# Two Nernst signals from one pinned film

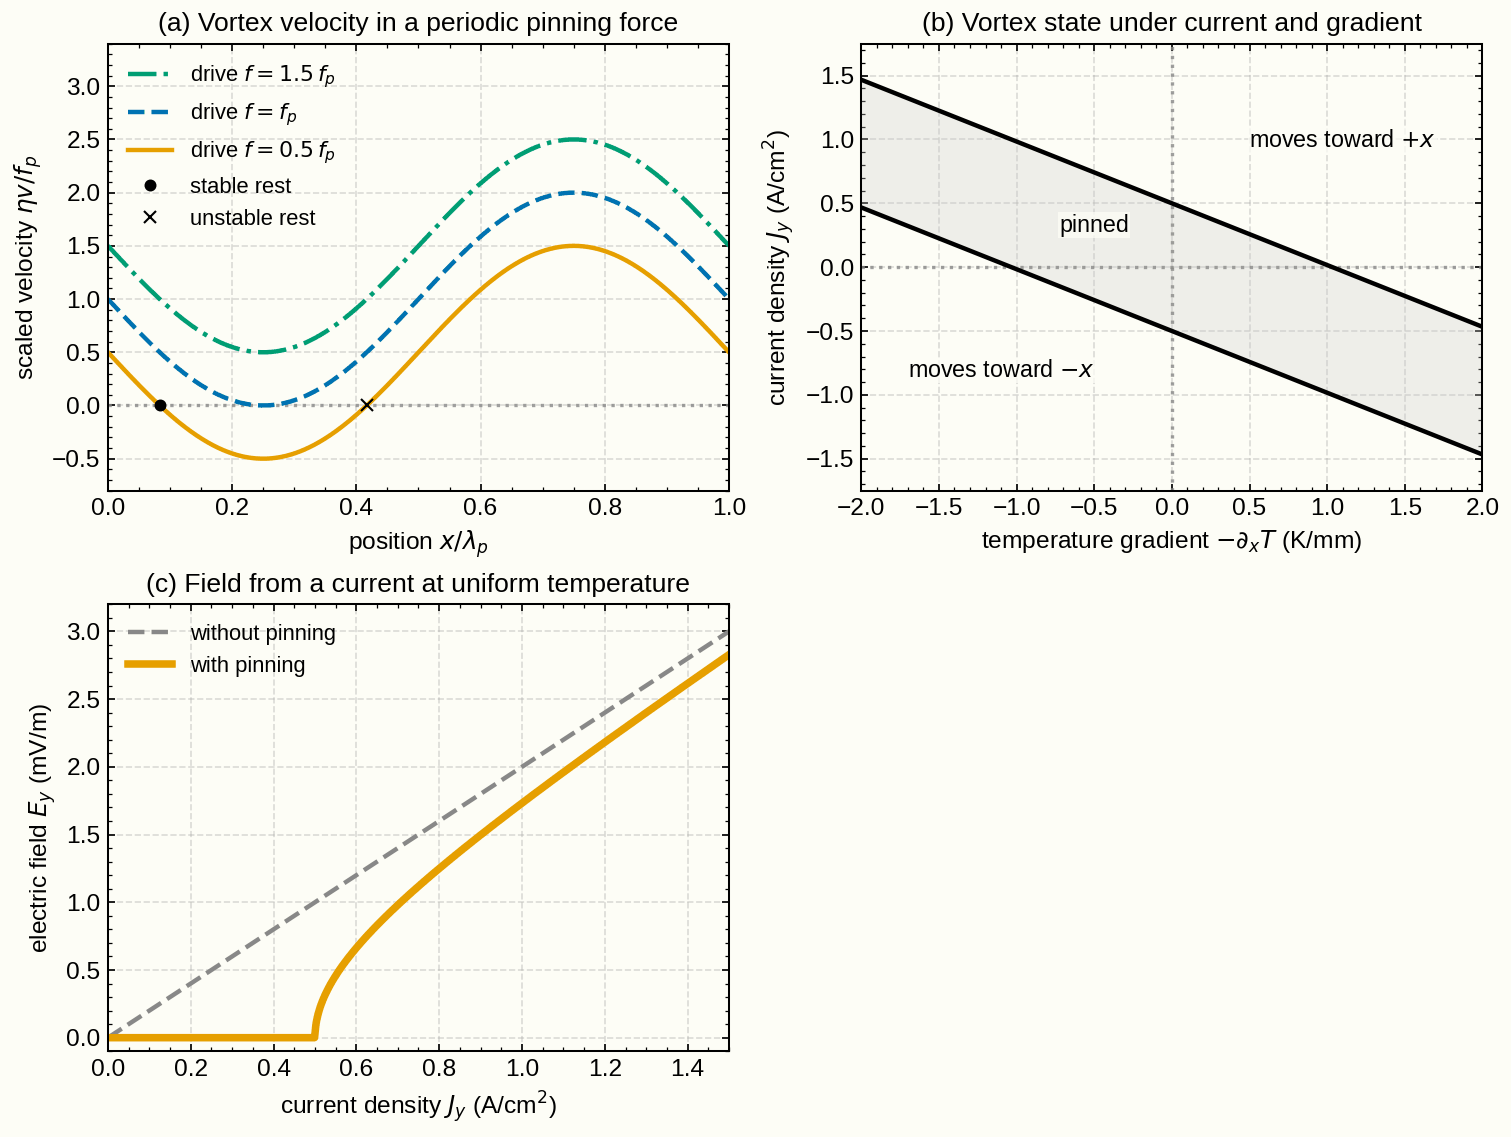

## Exercise

The figure models a superconducting film with the magnetic field along $+z$. Its vortices feel viscous drag and a sinusoidal pinning force. The critical current density is illustrative and very weak, so pinning must be collective to survive. Thermal activation and quasiparticle thermoelectricity are neglected, and material parameters are held constant across the film.

No transport current flows, and the gradient is $g=-\partial_xT=2.0$ K/mm. Estimate

1. the ratio signal $E_y/g$;
2. the differential signal $dE_y/dg$, as measured by a small, slow modulation of $g$;
3. the signal $e_0$ that the film would show without pinning. Can $e_0$ be recovered from the first two answers alone?

## Solution

**Convert the gradient into a current.** The Lorentz and thermal forces add, so each boundary in panel (b) is a line of constant total force. The upper one falls from about 1.47 to −0.47 A/cm² across the panel, a slope of magnitude

$$s=\frac{1.94}{4.0}=0.485\ \frac{\text{A/cm}^2}{\text{K/mm}}.$$

The gradient therefore drives the vortices like a current density $J=sg=0.97$ A/cm². This exceeds the threshold, so they move toward $+x$. The same force gives the same mean velocity and hence the same field, so panel (c) can be used at this $J$.

**1. Ratio.** The orange curve at 0.97 A/cm² gives $E_y\approx1.65$ mV/m. Since 1 (mV/m)/(K/mm) is 1 µV/K,

$$\frac{E_y}{g}\approx\frac{1.65}{2.0}\approx0.83\ \text{µV/K}.$$

**2. Differential signal.** Around this point the orange curve rises from about 1.25 mV/m at 0.8 A/cm² to 2.18 mV/m at 1.2 A/cm². Hence

$$\frac{dE_y}{dg}=s\,\frac{dE_y}{dJ}\approx0.485\times\frac{0.93}{0.40}\approx1.13\ \text{µV/K}.$$

**3. Without pinning.** The grey line has slope $\rho=2.0$ (mV/m)/(A/cm²), so $e_0=\rho s\approx0.97$ µV/K. Pinning lowers the ratio but raises the differential signal: the orange curve lies below the grey line, yet it is steeper as it closes the gap.

The two errors cancel in a product. For sinusoidal pinning, the moving branch obeys

$$E_y^2=\rho^2(J^2-J_c^2),$$

where $J_c$ is the critical current density. Differentiation gives $E_y\,dE_y/dJ=\rho^2J$, and with $J=sg$,

$$\frac{E_y}{g}\,\frac{dE_y}{dg}=(\rho s)^2=e_0^2.$$

The readings give $\sqrt{0.83\times1.13}\approx0.97$ µV/K. So the geometric mean recovers the unpinned signal without knowledge of $J_c$, anywhere above threshold. This exact cancellation belongs to the sinusoidal force without thermal activation; another pinning profile would generally break it.